Mean-temperature theorem for arbitrary power maps: response of a germanium heater chip

Statement

A die is a right prism of face area A and thickness t. Its conductivity k is uniform and independent of temperature. The depth z runs from the heated face, z = 0, to the base, z = t, and θ is the rise above a coolant of uniform temperature. Heaters feed a steady flux q(x, y), of total power P, into the face; there is no other source and no other heat exchange at that face. The sides are adiabatic, and the base gives off the flux hθ, with the same constant h at every point. In the steady state the area-mean rise of the heated face is then

Θ = (P/A)(1/h + t/k),  (1)

whatever the distribution q(x, y).

The temperature of a hot spot does depend on the map. Let the die be a square of side L, with P spread evenly over one square cell of side a, at the centre or in a corner. The mean rise over the powered area is Θ_c = Θ + S, with the spreading excess

S = (P/A) Σ′ eₘ eₙ sₘ² sₙ² Z(λₘₙ),  (2)

Z(λ) = [1 + (h/(kλ)) tanh λt] / (h + kλ tanh λt).  (3)

The sum runs over m, n ≥ 0 and omits m = n = 0. Here e₀ = s₀ = 1, while eₘ = 2 and sₘ = sin(mπa/L)/(mπa/L) for m ≥ 1. The wavenumbers are λₘₙ = (2π/L)√(m² + n²) for the central cell and half of that for the corner cell. The function Z is positive and decreases with λ, with h and with k. It decreases with t if kλ > h.

Question

A germanium test chip has L = 10 mm and t = 0.5 mm. Its face is tiled by a programmable array of 5 × 5 heater cells, so a = 2 mm. The conductivity is k = 58 W/(m K) (compiled value, Ioffe Institute), taken as constant. The base coefficient is an assumed h = 10⁴ W/(m² K), so the temperatures below belong to this model. In the reference state the central cell dissipates P = 5 W and the others are off.

How do Θ and Θ_c respond to each of the following changes, made one at a time?

1. The same power is spread evenly over all cells.
2. The same power is moved to a corner cell.
3. The base coefficient is doubled.
4. The die is thinned to half its thickness.
5. The conductivity is given an assumed value of half the compiled one.
6. The power is raised by one fifth.

Answer by reasoning

Equation (1) is the sum of a drop across the base contact, Θ_h = P/(hA), and a drop across the solid, Θ_k = Pt/(kA). Their ratio is the Biot number β = Θ_k/Θ_h = ht/k. Here β = 0.0862, so the base contact supplies more than nine tenths of Θ.

Change 1. No quantity in (1) changes, so ΔΘ = 0. The powered area is now the whole face, so Θ_c falls to Θ.

Change 2. Again ΔΘ = 0. In (2) the weights stay the same and every wavenumber is halved, so every Z grows and the powered cell becomes hotter. Since the face mean is fixed, the mean over the 24 unpowered cells must fall by ΔΘ_c/24.

Change 3. Θ_h is halved and Θ_k is untouched. Hence ΔΘ = −Θ_h/2, a relative change of −1/[2(1 + β)], a little less than one half in size. S falls too, so the cell cools by more kelvins than the face mean.

Change 4. Θ_k is halved, so ΔΘ = −Θ_k/2, a relative change of −β/[2(1 + β)]. This is β times the effect of change 3. The smallest wavenumber in (2) has kλ/h = 3.64, so kλ > h holds for every term, and thinning increases S. The two parts of Θ_c move in opposite directions, and the sum must be evaluated to find the net sign.

Change 5. Θ_k is doubled, so ΔΘ = +Θ_k, a relative change of β/(1 + β). S grows too, so the cell warms by more kelvins than the face mean.

Change 6. Both Θ and S are proportional to P, so Θ and Θ_c rise by one fifth. By (1), ΔΘ would be the same if the added power went to any other cell.

Answer by calculation

The reference state has Θ_h = 5.00 K, Θ_k = 0.43 K and S = 24.3 K. The sum (2) is carried to m, n = 40; doubling this limit changes the reference Θ_c by less than one part in a thousand. Differences in the table are taken from the reference state.

Case | Θ (K) | ΔΘ (K) | ΔΘ/Θ (%) | Θ_c (K) | ΔΘ_c (K)
Reference | 5.43 | 0 | 0 | 29.7 | 0
1. Even map | 5.43 | 0 | 0 | 5.4 | -24.3
2. Corner cell | 5.43 | 0 | 0 | 56.3 | +26.6
3. h doubled | 2.93 | -2.50 | -46.0 | 23.1 | -6.6
4. t halved | 5.22 | -0.22 | -4.0 | 39.4 | +9.7
5. k halved | 5.86 | +0.43 | +7.9 | 46.2 | +16.5
6. P raised | 6.52 | +1.09 | +20.0 | 35.6 | +5.9

The table settles the open sign in change 4. Thinning lowers the face mean by 0.22 K but raises S by 9.9 K, so the powered cell becomes hotter while the face as a whole becomes cooler. The three maps of equal power share one value of Θ, although Θ_c ranges from 5.4 K to 56.3 K. The face mean therefore fixes the total power but does not determine the hot-spot temperature.

Proof of the theorem

With constant k and no source in the volume, θ obeys Laplace's equation,

∂²θ/∂x² + ∂²θ/∂y² + ∂²θ/∂z² = 0,

with −k ∂θ/∂z = q at z = 0 and −k ∂θ/∂z = hθ at z = t.

Let u(z) be the mean of θ over the cross-section at depth z, and average the equation over that section. By the divergence theorem, the first two terms become the integral of the outward normal derivative of θ around the rim, divided by A. This vanishes because the sides are adiabatic. Hence u″ = 0, and u is linear in z.

The averaged condition at the face is −k u′ = P/A, which fixes the slope at every depth. Because h is uniform, the mean of hθ over the base is h u(t), so the averaged base condition gives h u(t) = P/A. Therefore

u(z) = (P/A)[1/h + (t − z)/k].

Setting z = 0 gives (1). The map has entered through its integral P and in no other way.

Proof of the hot-spot formula and its signs

Expand q in the functions cos(mπx/L) cos(nπy/L), which satisfy the side conditions on 0 ≤ x, y ≤ L. A term of unit amplitude and wavenumber λ = (π/L)√(m² + n²) > 0 produces the same lateral pattern in θ, multiplied by

f(z) = [cosh λ(t − z) + (h/(kλ)) sinh λ(t − z)]/D,

D = kλ sinh λt + h cosh λt.

This function satisfies f″ = λ²f, −kf′(0) = 1 and −kf′(t) = hf(t). Its value at the face is f(0) = Z(λ). The constant term of q produces Θ.

Let cₘ be the mean of cos(mπx/L) over the width of the powered cell. The amplitudes of q are (P/A)eₘeₙcₘcₙ, and averaging θ over the cell supplies a second factor cₘcₙ. For the corner cell cₘ = sₘ. For the central cell the odd terms vanish and c₂ₘ = (−1)ᵐsₘ; relabelling the even terms doubles the wavenumbers. Both cases give (2).

In (3), the numerator decreases and the denominator increases when k or λ grows, since tanh ξ increases and (tanh ξ)/ξ decreases for ξ > 0. Thus Z decreases with k and with λ. Differentiation gives

∂Z/∂h = −1/D²,  ∂Z/∂t = (h² − k²λ²)/(kD²).

The first is negative, and the second is negative for kλ > h. No weight in (2) is negative, so a sign shared by all terms passes to S. As λ → 0, Z tends to 1/h + t/k and ∂Z/∂t tends to +1/k. Thinning thus lowers the uniform part of the face temperature and raises the amplitude of every pattern with λ > h/k, which accounts for the opposite responses in change 4.

The wavenumber λ is varied in the figure, which shows Z(λ) after changes 3, 4 and 5, divided by Z(λ) in the reference state with t = 0.5 mm, k = 58 W/(m K) and h = 10⁴ W/(m² K). As λ → 0 each curve tends to the factor by which the face mean Θ changes, whereas S for the central cell draws only on λ ≥ 2π/L = 0.628 mm⁻¹. Doubling h lowers Z and halving k raises it at every wavenumber, but the curve for thinning crosses 1 at λ = h/k = 0.172 mm⁻¹, so Θ falls while every term of S grows.

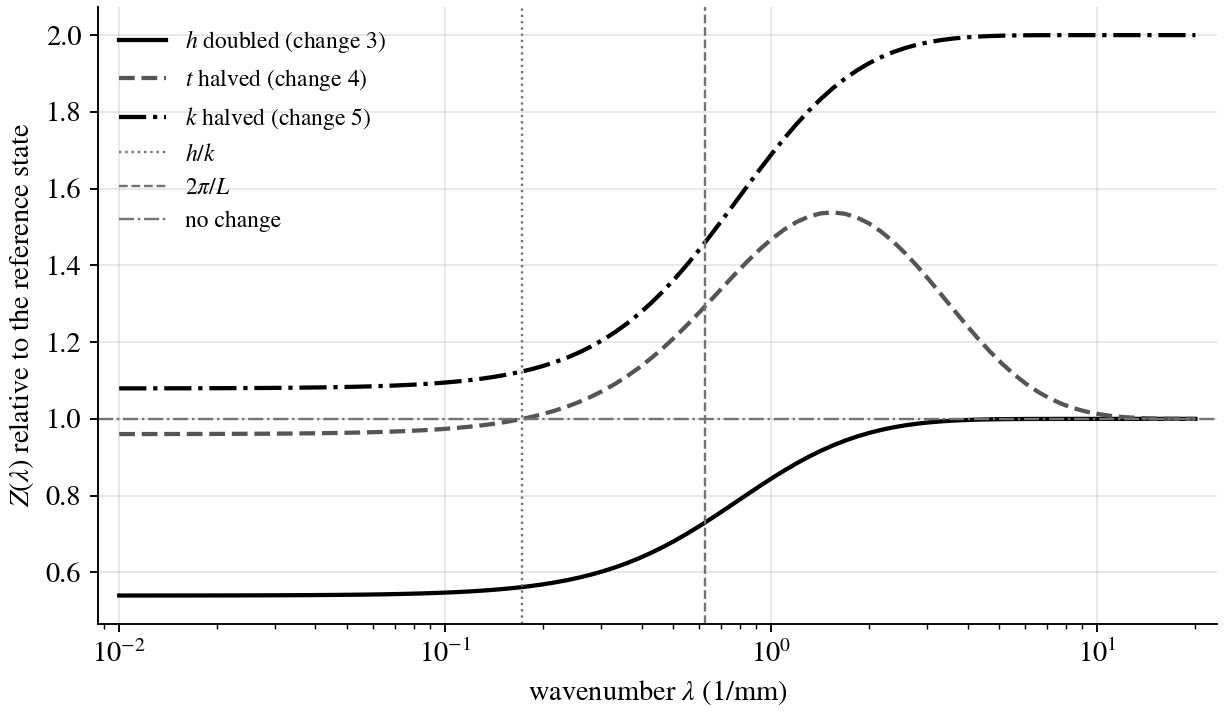

